\section*{Exchange couplings and a sufficient sweep time from two level splittings}

Three electrons in a GaAs triple dot, one per dot, are modelled as spins $1/2$ with no interaction other than
\begin{equation}
H=J_1\,\mathbf S_1\cdot\mathbf S_2+J_2\,\mathbf S_2\cdot\mathbf S_3,\qquad J_1=A(1-s),\quad J_2=Bs .
\end{equation}
The spin operators are dimensionless, $s=t/T$ runs from 0 to 1 in a sweep of duration $T$, and the energies $A,B>0$ are unknown. The ground state has a singlet on dots 1 and 2 at $s=0$, and on dots 2 and 3 at $s=1$. Following it moves the unpaired spin from dot 3 to dot 1.

\subsection*{Problem}

With the sweep halted, the splitting $g$ between the two doublets of total spin $1/2$ is read at two points. The readings, made up for this exercise, are
\begin{equation}
g_1/h=360\ \mathrm{MHz}\quad(s=1/3),\qquad g_2/h=530\ \mathrm{MHz}\quad(s=2/3),
\end{equation}
with independent standard errors of 5 MHz each. Find $A$, $B$, the minimum gap, and a duration that limits the final excitation probability to $p_*=0.001$, all with errors.

\subsection*{Reduction to two levels}

$H$ conserves total spin, so a state prepared with $S=S_z=1/2$ stays in the span of
\begin{equation}
|0\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2},\qquad
|1\rangle=\frac{2|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6}.
\end{equation}
We drop the term $-(J_1+J_2)/4$, which changes the overall phase alone, and from here on work with
\begin{equation}
H=\tfrac12\left[\left(\tfrac12J_2-J_1\right)\sigma_z+\tfrac{\sqrt3}{2}J_2\,\sigma_x\right],
\end{equation}
where $\sigma_z|0\rangle=|0\rangle$. The gap obeys
\begin{equation}\label{gap}
g^2=J_1^2-J_1J_2+J_2^2=g_{\min}^2+v^2(s-s_0)^2,
\end{equation}
with
\begin{equation}
v^2=A^2+AB+B^2,\qquad s_0=\frac{A(2A+B)}{2v^2},\qquad g_{\min}=\frac{\sqrt3\,AB}{2v}.
\end{equation}

\subsection*{The error bound}

Let $H(s)$ be a twice continuously differentiable Hermitian matrix, and let $P(s)$ project onto $m$ of its eigenvalues, separated from the rest by $g(s)>0$. Let $P_T(s)$ be $P(0)$ evolved under $i\hbar\,\partial_s\psi=TH\psi$. With primes for $d/ds$ and the operator norm, the theorem of Jansen, Ruskai and Seiler gives at the end of the sweep
\begin{equation}
\|P_T(1)-P(1)\|\le\frac{\hbar C}{T},
\end{equation}
\begin{equation}\label{jrs}
C=\frac{m\|H'(0)\|}{g(0)^2}+\frac{m\|H'(1)\|}{g(1)^2}+\int_0^1\left(\frac{m\|H''\|}{g^2}+\frac{7m^{3/2}\|H'\|^2}{g^3}\right)ds .
\end{equation}
If $\|H'\|\le M_1$ and $\|H''\|\le M_2$, replacing $g$ by $g_{\min}$ yields
\begin{equation}\label{crude}
C\le\frac{m(2M_1+M_2)}{g_{\min}^2}+\frac{7m^{3/2}M_1^2}{g_{\min}^3}.
\end{equation}
Thus, at fixed $m$, $M_1$, $M_2$ and tolerated error, a duration of order $g_{\min}^{-3}$ suffices as $g_{\min}\to0$.

For our ground state, $m=1$, $\|H'\|=v/2$, $H''=0$, $g(0)=A$ and $g(1)=B$. Equation~\eqref{gap} gives
\begin{equation}
\int_0^1\frac{ds}{g^3}=\left[\frac{s-s_0}{g_{\min}^2\,g}\right]_0^1=\frac{2(A+B)}{A^2B^2}.
\end{equation}
With $r=B/A$ and $w=v/A=\sqrt{1+r+r^2}$, Eq.~\eqref{jrs} becomes
\begin{equation}\label{const}
C=\frac{w(1+r^2)+7w^2(1+r)}{2Ar^2}.
\end{equation}
If $p$ is the final excitation probability, the $2\times2$ matrix $P_T(1)-P(1)$ has trace zero and determinant $-p$, so its norm is $\sqrt p$. Hence $p\le p_*$ whenever
\begin{equation}\label{time}
T\ge T_*=\hbar C/\sqrt{p_*}.
\end{equation}

\subsection*{Inverting the readings}

At the two measured points, Eq.~\eqref{gap} reads
\begin{equation}\label{data}
9g_1^2=A^2(4-2r+r^2),\qquad 9g_2^2=A^2(1-2r+4r^2).
\end{equation}
The ratio $\rho=g_1^2/g_2^2$ eliminates $A$:
\begin{equation}
(4\rho-1)r^2+2(1-\rho)r+\rho-4=0 .
\end{equation}
For $1/4<\rho<4$ the product of the roots is negative, so there is a single positive root, and
\begin{equation}
r=\frac{\rho-1+\sqrt{(\rho-1)^2+(4\rho-1)(4-\rho)}}{4\rho-1},\qquad A=\frac{3g_1}{\sqrt{4-2r+r^2}}.
\end{equation}
The data give $\rho=0.461$, inside this interval, and $r=1.51$.

\subsection*{How the errors carry through}

To first order, Eq.~\eqref{data} gives $\delta\ln g_i=\delta\ln A+u_i\,\delta\ln r$, where
\begin{equation}
u_1=\frac{r(r-1)}{4-2r+r^2}=0.234,\qquad u_2=\frac{r(4r-1)}{1-2r+4r^2}=1.07.
\end{equation}
Each wanted quantity has the form $Q=A^nf(r)$, so $\delta\ln Q=n\,\delta\ln A+\kappa\,\delta\ln r$ with $\kappa=d\ln f/d\ln r$. Solving for $\delta\ln A$ and $\delta\ln r$ and substituting,
\begin{equation}
\delta\ln Q=c_1\,\delta\ln g_1+c_2\,\delta\ln g_2,\qquad c_1=\frac{nu_2-\kappa}{u_2-u_1},\quad c_2=\frac{\kappa-nu_1}{u_2-u_1}.
\end{equation}
Independent relative errors $\epsilon_1,\epsilon_2$ of the readings then give
\begin{equation}
\sigma_Q/Q=\sqrt{c_1^2\epsilon_1^2+c_2^2\epsilon_2^2}.
\end{equation}
Put $\lambda=d\ln w/d\ln r=r(1+2r)/(2w^2)$. Then $\kappa=1-\lambda$ for $g_{\min}$, while Eq.~\eqref{const} gives for $C$
\begin{equation}
\kappa=\frac{w\left[\lambda(1+r^2)+2r^2\right]+7w^2\left[2\lambda(1+r)+r\right]}{w(1+r^2)+7w^2(1+r)}-2 .
\end{equation}

\begin{center}
\begin{tabular}{lrrrrl}
$Q$ & $n$ & $\kappa$ & $c_1$ & $c_2$ & Result\\ \hline
$A/h$ & $1$ & $0$ & $1.28$ & $-0.28$ & $(599\pm11)$ MHz\\
$B/h$ & $1$ & $1$ & $0.09$ & $0.91$ & $(901\pm8)$ MHz\\
$g_{\min}/h$ & $1$ & $0.37$ & $0.84$ & $0.16$ & $(357\pm4)$ MHz\\
$\hbar C$ & $-1$ & $-0.12$ & $-1.13$ & $0.13$ & $(5.33\pm0.08)$ ns
\end{tabular}
\end{center}

\subsection*{The sweep time}

By Eq.~\eqref{time}, $T_*$ has the same relative error as $C$, so the model's sufficient duration is
\begin{equation}
T_*=(168\pm3)\ \mathrm{ns}.
\end{equation}
Using Eq.~\eqref{crude} with $M_1=v/2$ and $M_2=0$ instead gives the longer time 382 ns. The reading at $s=1/3$, the one nearer the gap minimum at $s_0=0.367$, supplies 99.4\% of the variance of $T_*$. It is therefore the reading to improve when a smaller error on $T_*$ is needed.

Compared with the reading at $s=2/3$, the one at $s=1/3$ lies much closer to the bottom of the gap curve, only 3 MHz above $g_{\min}/h$. The figure shows both readings with $g/h$ and the couplings $J_1/h$ and $J_2/h$ along the sweep, for $A/h=599$ MHz and $B/h=901$ MHz. The gap equals $J_1$ at the start and $J_2$ at the end, and the first reading samples it near $s_0$, where the integrand $1/g^3$ in the bound is largest.

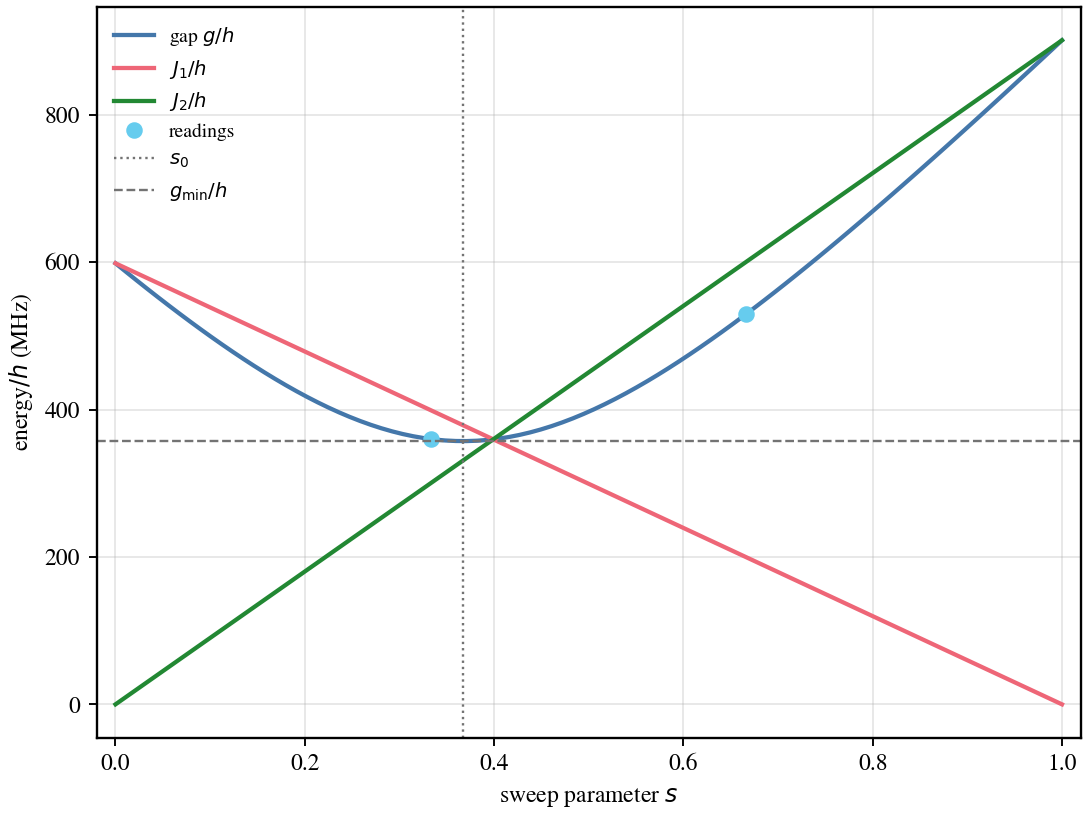

